# Trilinear coupling and the avalanche transition: inferring the free energy of a superlattice

## The model

Consider a model of a PbTiO₃/SrTiO₃ superlattice with one perovskite cell of each compound per period, so that a period holds two layers of oxygen octahedra. Let $Q_1$ and $Q_2$ be the displacement amplitudes of two patterns of octahedral rotation about the stacking axis. In both patterns, neighbouring octahedra within a layer turn in opposite senses. The two layers turn in the same sense in $Q_1$ and in opposite senses in $Q_2$. Let $P$ be the polarisation carried by a polar mode along the stacking axis.

The undistorted structure is taken to be tetragonal and centrosymmetric. Its fourfold axis through the Ti sites changes none of the three amplitudes. A translation by one in-plane lattice vector, or a vertical mirror through the Ti sites, reverses $Q_1$ and $Q_2$ and leaves $P$ unchanged. The mirror in a PbO plane reverses $Q_2$ and $P$ and leaves $Q_1$ unchanged. The product $PQ_1Q_2$ is invariant under all these operations and may therefore appear in the free energy.

We take the free energy per unit volume, measured from the undistorted structure, to be

$$
F=\frac a2\left(Q_1^2+Q_2^2\right)+\frac b4\left(Q_1^4+Q_2^4\right)+\frac c2Q_1^2Q_2^2+\frac d6\left(Q_1^2+Q_2^2\right)^3+\frac A2P^2+gPQ_1Q_2-EP. \tag{1}
$$

The state is homogeneous, the strain is held fixed, and equilibrium is the minimum of $F$. The macroscopic field $E$ points along the stacking axis and vanishes between shorted ideal electrodes. The temperature enters through $a=\alpha(T-T_0)$ with $\alpha>0$, and the other coefficients are constants with $b>0$, $d>0$ and $A>0$. The last condition makes the polar mode hard, that is, stable on its own. Equal coefficients for the two rotations and the isotropic form of the sixth-order term are assumptions of the model.

Reversing the sign convention of $Q_2$ reverses $g$, so we choose $g>0$. In SI units the static relative permittivity is $\varepsilon=\varepsilon_\infty+\varepsilon_0^{-1}\,\partial P/\partial E$, where $\varepsilon_\infty$ is an electronic background and the derivative is isothermal. The inverse problem is to find the seven unknowns $\alpha$, $T_0$, $b$, $c$, $d$, $A$ and $g$ from observations of the transition.

## Phases and the order of the transition

Since $F$ is quadratic in $P$ with $A>0$, its minimum with respect to $P$ lies at

$$
P=\frac{E-gQ_1Q_2}{A}. \tag{2}
$$

At zero field $P=-gQ_1Q_2/A$, so a polarisation requires both rotations. Substituting (2) replaces the last three terms of (1) by $-\tfrac{1}{2}(E-gQ_1Q_2)^2/A$. At zero field the polar mode thus lowers the biquadratic coefficient from $c$ to

$$
c'=c-G,\qquad G=\frac{g^2}{A}.
$$

Put $Q_1=\sqrt x\cos\theta$ and $Q_2=\sqrt x\sin\theta$. Then $Q_1Q_2=\tfrac{1}{2}x\sin2\theta$ and $Q_1^4+Q_2^4=x^2[1-\tfrac{1}{2}\sin^2(2\theta)]$, and the free energy becomes

$$
F=\frac a2x+\frac{1}{4}\left[b-\frac{b-c'}{2}\sin^2(2\theta)\right]x^2+\frac d6x^3+\frac{1}{2}\frac{gE}{A}\,x\sin2\theta-\frac{1}{2}\frac{E^2}{A}. \tag{3}
$$

At $E=0$ the sign of $b-c'$ selects the angle for every $x>0$. If $c'>b$, the minimum has $\sin2\theta=0$. A single rotation then appears at $T_0$, continuously because $b>0$, and the ordered phase is non-polar. If $c'<b$, that is, if

$$
g^2>A(c-b), \tag{4}
$$

the minimum has $\sin2\theta=\pm1$ and both rotations condense together with equal magnitudes. The four sign combinations of $Q_1$ and $Q_2$ give four domains, two for each sign of $P$, with $|P|=\tfrac{1}{2}gx/A$. On these diagonals of the $(Q_1,Q_2)$ plane the zero-field free energy is

$$
f(x)=\frac a2x+\frac u4x^2+\frac d6x^3,\qquad u=\frac{b+c'}{2}=\frac{b+c-G}{2}, \tag{5}
$$

and an ordered state satisfies

$$
a+ux+dx^2=0. \tag{6}
$$

For $u\ge0$, equation (6) has no positive root when $a>0$. When $a<0$ it has one, which tends to zero with $a$, so the transition is continuous. The remaining case is $u<0$, or

$$
g^2>A(c+b), \tag{7}
$$

which implies (4) because $b>0$. The quartic part of (5) is now unbounded below, and the sixth-order term keeps the minimum at a finite amplitude. Writing $w=-u>0$, we can rearrange (5) as

$$
f(x)=\frac{a-a_c}{2}\,x+\frac d6\,x\,(x-x_0)^2,\qquad x_0=\frac{3w}{4d},\qquad a_c=\frac{3w^2}{16d}=\frac{wx_0}{4}. \tag{8}
$$

For $a>a_c$ this is positive at every $x>0$, whereas for $a<a_c$ it is negative at $x_0$. The equilibrium state therefore jumps from $x=0$ to $x=x_0$ at

$$
T_c=T_0+\Delta T,\qquad \Delta T=\frac{a_c}{\alpha}.
$$

Because $a_c>0$ and $A>0$, all three amplitudes appear at a temperature at which each of them separately is stable. This joint discontinuous condensation is called an avalanche transition.

## Observables at the transition

**Jumps.** Let $Q_0$ be the magnitude of each rotation just below $T_c$, so that $x_0=2Q_0^2$. The entropy density relative to the undistorted structure is $-\partial F/\partial T=-\alpha x/2$. The polarisation jump $P_0$ and the latent heat per unit volume $L$ are therefore

$$
P_0=\frac{gQ_0^2}{A},\qquad L=T_c\,\alpha Q_0^2. \tag{9}
$$

**Permittivity.** Above $T_c$ the rotations remain zero in a small field, and (2) gives $\partial P/\partial E=1/A$. Below $T_c$, take a single domain with $\sin2\theta=-1$ and a field $E>0$. The field term in (3) keeps the minimum on this diagonal and replaces $a$ by $a-gE/A$ in (6). Differentiation gives

$$
(u+2dx)\frac{\partial x}{\partial E}=\frac gA.
$$

At $x=x_0$ the bracket equals $w/2$. Since $P=(E+\tfrac{1}{2}gx)/A$, it follows that $\partial P/\partial E=1/A+g^2/(A^2w)$. With $\varepsilon_+$ and $\varepsilon_-$ the permittivities just above and just below $T_c$, we obtain

$$
\chi\equiv\varepsilon_+-\varepsilon_\infty=\frac1{\varepsilon_0A},\qquad
\Delta\varepsilon\equiv\varepsilon_--\varepsilon_+=\frac{g^2}{\varepsilon_0A^2w},\qquad
\rho\equiv\frac{\Delta\varepsilon}{\chi}=\frac Gw. \tag{10}
$$

**Mode frequencies.** Equations (8) to (10) contain $b$ and $c$ through their sum, so separating the two requires a displacement away from the diagonal. At an ordered zero-field minimum, the radial and angular stiffnesses follow from (3) and (6):

$$
K_\parallel=\frac{\partial^2F}{\partial(\sqrt x)^2}=2ux+4dx^2,\qquad
K_\perp=\frac1x\frac{\partial^2F}{\partial\theta^2}=(b-c')\,x.
$$

At $x_0$ the first equals $wx_0$. Assume that the two rotations have the same effective mass, that they are undamped, and that $P$ follows them instantaneously according to (2) at $E=0$. The squared frequencies are then proportional to the stiffnesses, and just below $T_c$ the wavenumbers of the two modes satisfy

$$
r\equiv\left(\frac{\nu_\perp}{\nu_\parallel}\right)^2=\frac{b-c'}{w}. \tag{11}
$$

The radial mode changes $P$ in first order. The angular mode does not, because $\sin2\theta$ is stationary on the diagonal, and this difference identifies the two modes.

## The data

The following values were made for this exercise and are rounded as measurements would be. They describe a single-domain sample with a discontinuous transition at $T_c$ = 503 K. Temperatures are taken as free of error, and the errors of the other data are independent with zero mean.

| Quantity | Value | Standard error |
|---|---|---|
| Jump of each rotation, $Q_0$ (Å) | 0.142 | 0.005 |
| Polarisation jump, $P_0$ (C/m²) | 0.061 | 0.002 |
| Latent heat, $L$ (J/cm³) | 12.4 | 0.7 |
| Permittivity just above $T_c$, $\varepsilon_+$ | 61 | 2 |
| Permittivity just below $T_c$, $\varepsilon_-$ | 385 | 20 |
| Radial mode just below $T_c$, $\nu_\parallel$ (cm⁻¹) | 41 | 1 |
| Angular mode just below $T_c$, $\nu_\perp$ (cm⁻¹) | 84 | 2 |
| Polarisation at 400 K, $P_1$ (C/m²) | 0.116 | 0.003 |

The last entry is withheld from the inversion and serves as a test. Every inferred coefficient belongs to the model and these invented data, and is not a property of a real superlattice.

Two auxiliary quantities are built from compiled bulk values. For the layer thicknesses we assume the long tetragonal lattice constant of PbTiO₃, $t_P$ = 4.152 Å (Wikipedia), and the cubic lattice constant of SrTiO₃, $t_S$ = 3.905 Å (Zhang 2017). We take $t_S$ as the in-plane lattice constant as well. Energies will be quoted for the volume $\Omega=t_S^2(t_P+t_S)$ = 122.9 Å³, which holds one formula unit of each compound.

For the background we assume two isotropic dielectric layers in series. Their compiled high-frequency permittivities are the mean value $\varepsilon_P$ = 6.25 for PbTiO₃ (He 2017) and $\varepsilon_S$ = 5.2 for SrTiO₃ (Pishtshev 2010). The displacement field is the same in both layers and their voltages add, so

$$
\varepsilon_\infty=\frac{t_P+t_S}{t_P/\varepsilon_P+t_S/\varepsilon_S}.
$$

This gives $\varepsilon_\infty$ = 5.69, to which we assign an assumed independent standard error of 0.5.

## Inversion

The equations can be solved in sequence. The first relation in (10) gives $A$, after which (9) gives $g$ and $\alpha$. The permittivity jump gives $w$, and (8) gives $d$ and $\Delta T$:

$$
\begin{aligned}
A&=\frac1{\varepsilon_0\chi}, & g&=\frac{P_0}{\varepsilon_0\chi Q_0^2}, & \alpha&=\frac{L}{T_cQ_0^2},\\
w&=\frac{P_0^2}{\varepsilon_0\Delta\varepsilon\,Q_0^4}, & d&=\frac{3P_0^2}{8\varepsilon_0\Delta\varepsilon\,Q_0^6}, & \Delta T&=\frac{P_0^2T_c}{2\varepsilon_0\Delta\varepsilon\,L}.
\end{aligned} \tag{12}
$$

Hence $T_0=T_c-\Delta T$ and $G=P_0^2/(\varepsilon_0\chi Q_0^4)$. Equations (5) and (11) state that $b+c'=-2w$ and $b-c'=rw$. Adding and subtracting them, with $c=c'+G$ and $G=\rho w$, yields

$$
b=\left(\frac r2-1\right)w,\qquad c=G-\left(1+\frac r2\right)w=\left(\rho-1-\frac r2\right)w. \tag{13}
$$

Each step has a single solution once $g>0$ is chosen, so the inversion is unique. It satisfies the premises $A>0$, $d>0$ and $b>0$ if $\chi>0$, $\Delta\varepsilon>0$ and $r>2$.

The data meet these conditions, with $\chi$ = 55.3, $\Delta\varepsilon$ = 324 and $r$ = 4.20. They give $\rho$ = 5.86, $\Omega w$ = 2.45 eV/Å⁴ and $\Delta T$ = 26.3 K.

## Propagation of the errors

We work to first order in the errors. A quantity $Y$ computed from data $X_i$ changes by $\delta Y=\sum_i(\partial Y/\partial X_i)\,\delta X_i$. When this is squared and averaged, the cross terms vanish for independent errors, leaving

$$
\sigma_Y^2=\sum_i\left(\frac{\partial Y}{\partial X_i}\right)^2\sigma_i^2. \tag{14}
$$

Write $e_Y=\sigma_Y/|Y|$ for a relative error. For a product of powers $Y\propto\prod_iX_i^{n_i}$, equation (14) becomes $e_Y^2=\sum_in_i^2e_i^2$.

Let $e_P$, $e_Q$, $e_L$, $e_\parallel$ and $e_\perp$ be the relative errors of $P_0$, $Q_0$, $L$, $\nu_\parallel$ and $\nu_\perp$. Let $\sigma_+$, $\sigma_-$ and $\sigma_\infty$ be the standard errors of the three permittivities. The errors of $\chi$, $\Delta\varepsilon$ and $r$ are then

$$
e_\chi^2=\frac{\sigma_+^2+\sigma_\infty^2}{\chi^2},\qquad
e_{\Delta\varepsilon}^2=\frac{\sigma_+^2+\sigma_-^2}{\Delta\varepsilon^2},\qquad
\sigma_r=2r\sqrt{e_\parallel^2+e_\perp^2}.
$$

The quantities $\chi$ and $\Delta\varepsilon$ are correlated through $\varepsilon_+$. No expression in (12) contains both, and neither does $G$, so the rule for products applies to each of them. The factor $N=P_0^2/Q_0^4$, common to $w$, $G$, $b$ and $c$, has $e_N^2=(2e_P)^2+(4e_Q)^2$. In this notation,

$$
\begin{aligned}
e_A^2&=e_\chi^2, & e_g^2&=e_P^2+4e_Q^2+e_\chi^2, & e_\alpha^2&=e_L^2+4e_Q^2,\\
e_w^2&=e_N^2+e_{\Delta\varepsilon}^2, & e_d^2&=(2e_P)^2+(6e_Q)^2+e_{\Delta\varepsilon}^2, & e_{\Delta T}^2&=4e_P^2+e_L^2+e_{\Delta\varepsilon}^2,
\end{aligned}
$$

and $e_G^2=e_N^2+e_\chi^2$. The standard error of $T_0$ equals that of $\Delta T$. Since $w$ and $r$ come from different data, (13) gives

$$
\sigma_b^2=b^2e_w^2+\tfrac14w^2\sigma_r^2.
$$

The coefficient $c$ contains both $\chi$ and $\Delta\varepsilon$, so its variation must be expressed in the independent data before squaring. With $h=(1+r/2)\,w$, so that $c=G-h$,

$$
\delta c=c\,\frac{\delta N}{N}-\left(\frac G\chi+\frac h{\Delta\varepsilon}\right)\delta\varepsilon_++\frac h{\Delta\varepsilon}\,\delta\varepsilon_-+\frac G\chi\,\delta\varepsilon_\infty-\frac w2\,\delta r.
$$

The five variations on the right are independent, and $\sigma_c^2$ is the sum of the squares of the five terms with each variation replaced by its standard error. The inferred coefficients and their errors are as follows.

| Parameter | Value | Standard error |
|---|---|---|
| $T_0$ (K) | 476.7 | 2.8 |
| $\Omega\alpha$ (meV Å⁻² K⁻¹) | 0.94 | 0.08 |
| $\Omega b$ (eV/Å⁴) | 2.7 | 0.6 |
| $\Omega c$ (eV/Å⁴) | 6.8 | 1.3 |
| $\Omega d$ (eV/Å⁶) | 45 | 10 |
| $A$ (V m/C) | 2.04 × 10⁹ | 8 × 10⁷ |
| $g$ (V/Å³) | 0.62 | 0.05 |
| $\Omega G$ (eV/Å⁴) | 14.3 | 2.3 |

The rotation amplitude enters $d$ to the sixth power. Its relative error of 3.5 percent therefore supplies 85 percent of the variance of $d$, more than all the other data together.

## Test against the withheld datum

Below $T_c$ the minimum of $f$ is the larger root of (6), $x=\left(w+\sqrt{w^2-4ad}\right)/2d$. Put $y=(T_c-T)/\Delta T$, so that $a=a_c(1-y)$ and $w^2-4ad=w^2(1+3y)/4$. Since $|P|$ is proportional to $x$,

$$
|P(T)|=\frac{P_0}{3}\,(2+S),\qquad S=\sqrt{1+3y}. \tag{15}
$$

The sensitivity of this prediction to $y$ is

$$
\kappa=\frac{\partial\ln|P|}{\partial\ln y}=\frac{1}{2}\frac{S^2-1}{S(S+2)}.
$$

Thus $\delta\ln|P|=\delta\ln P_0-\kappa\,\delta\ln\Delta T$. The jump $P_0$ also occurs in $\Delta T$, and inserting (12) collects its two contributions:

$$
e_{P(T)}^2=(1-2\kappa)^2e_P^2+\kappa^2\left(e_L^2+e_{\Delta\varepsilon}^2\right).
$$

At 400 K we find $\kappa$ = 0.30 and a predicted polarisation of 0.113 ± 0.003 C/m², to be compared with the datum 0.116 ± 0.003 C/m². The two are independent, so their variances add. They differ by 0.6 times the standard error of the difference, and the datum is consistent with the form (5). Because (15) does not contain $r$, this test leaves the separation of $b$ from $c$ unchecked.

## What the data say about the coupling

Within the model, the discontinuity itself establishes (7). That inequality would also hold for $g=0$ if $c+b$ were negative, so the role of the trilinear term depends on the signs of $c+b$ and $c-b$. From (13),

$$
\frac{2b}{w}=r-2,\qquad \frac{c+b}{w}=\rho-2,\qquad \frac{c-b}{w}=\rho-r. \tag{16}
$$

The amplitude, the polarisation and the latent heat have dropped out. In particular, $c+b>0$ is equivalent to $\Delta\varepsilon>2\chi$, a condition on the permittivities. Varying $\rho=(\varepsilon_--\varepsilon_+)/(\varepsilon_+-\varepsilon_\infty)$ and applying (14) gives

$$
\sigma_\rho^2=\frac{\sigma_-^2+(1+\rho)^2\sigma_+^2+\rho^2\sigma_\infty^2}{\chi^2}.
$$

The errors of $\rho$ and $r$ are independent, so the three combinations in (16) are

- $r-2$ = 2.20 ± 0.29,
- $\rho-2$ = 3.86 ± 0.44,
- $\rho-r$ = 1.66 ± 0.53.

Each is positive by more than three standard errors, the last by the smallest such margin. Hence $c>b>0$. With $g$ set to zero and the other coefficients unchanged, the model would pass continuously at $T_0$ into a non-polar phase with a single rotation. The trilinear term is thus responsible for the joint condensation, for the polarisation and for the discontinuity.

The factor by which the coupling exceeds the avalanche threshold (7) is

$$
\Lambda=\frac{g^2}{A(c+b)}=\frac{\rho}{\rho-2},\qquad \sigma_\Lambda=\frac{2\sigma_\rho}{(\rho-2)^2},
$$

which gives $\Lambda$ = 1.52 ± 0.06. Treating the tabulated errors of $G$, $b$ and $c$ as independent would instead give $\Lambda\left[e_G^2+(\sigma_b^2+\sigma_c^2)/(b+c)^2\right]^{1/2}$ = 0.34, too large by a factor of 5.7. The three coefficients share the factor $N$, which cancels in $\Lambda$, and the error of $r$ shifts $b$ and $c$ by opposite amounts, which cancel in their sum.

Finally, suppose that the polar mode is stiffened while $g$, $b$, $c$ and $\varepsilon_\infty$ stay fixed. Since $G$ is proportional to $1/A$, it falls in proportion to the polar susceptibility. By (16), it reaches $c+b$ when that susceptibility has fallen to $\chi(1-2/\rho)$, and $c-b$ when it has fallen to $\chi(1-r/\rho)$. The corresponding permittivities of the undistorted phase are

$$
\varepsilon^*=\varepsilon_+-\frac{k\chi^2}{\Delta\varepsilon},\qquad k\in\{2,r\},
$$

with variations

$$
\delta\varepsilon^*=\left(1-\frac{2k}{\rho}-\frac{k}{\rho^2}\right)\delta\varepsilon_++\frac{k}{\rho^2}\,\delta\varepsilon_-+\frac{2k}{\rho}\,\delta\varepsilon_\infty-\frac{\chi}{\rho}\,\delta k.
$$

Here $\delta k=0$ at the first threshold and $\delta k=\delta r$ at the second. By (14), the model keeps its avalanche transition as long as the permittivity of the undistorted phase exceeds 42.1 ± 1.3. Between this value and 21 ± 4 it enters the polar phase continuously. Below the second threshold a single rotation condenses, and the ordered phase has no spontaneous polarisation in which to store a bit.

The zero-field polarisation $|P|$ is plotted against temperature for three values of $A$, with all other coefficients held at their inferred values. With the measured permittivity $\varepsilon_+$ = 61 it jumps to $P_0$ at $T_c$ and then follows (15), which agrees with the withheld datum at 400 K within the errors. When the permittivity of the undistorted phase is lowered to the first threshold, 42.1, or to 32, midway between the two thresholds, the jump is gone and a smaller polarisation grows continuously from $T_0$ = 476.7 K.

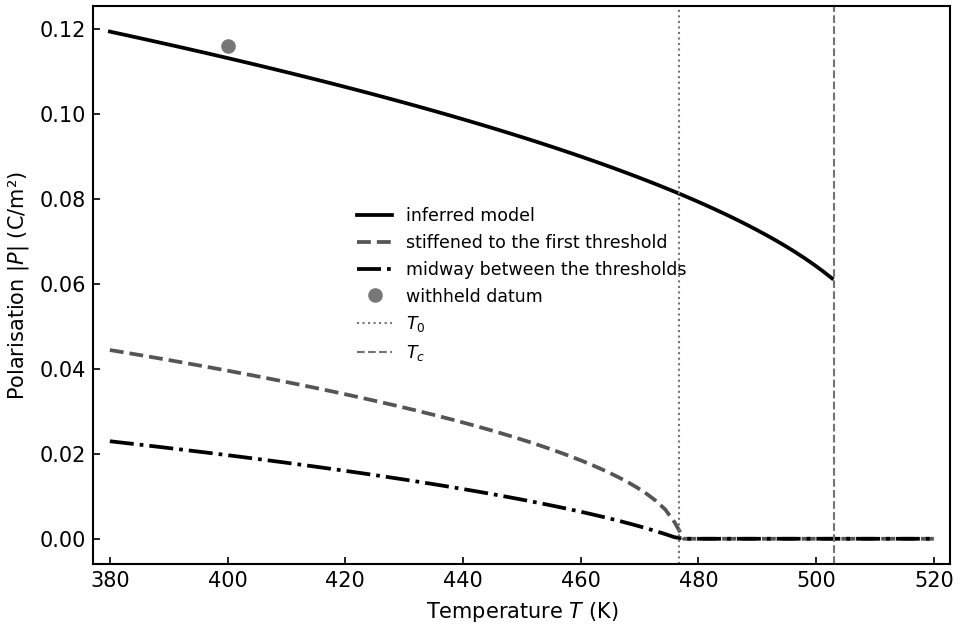

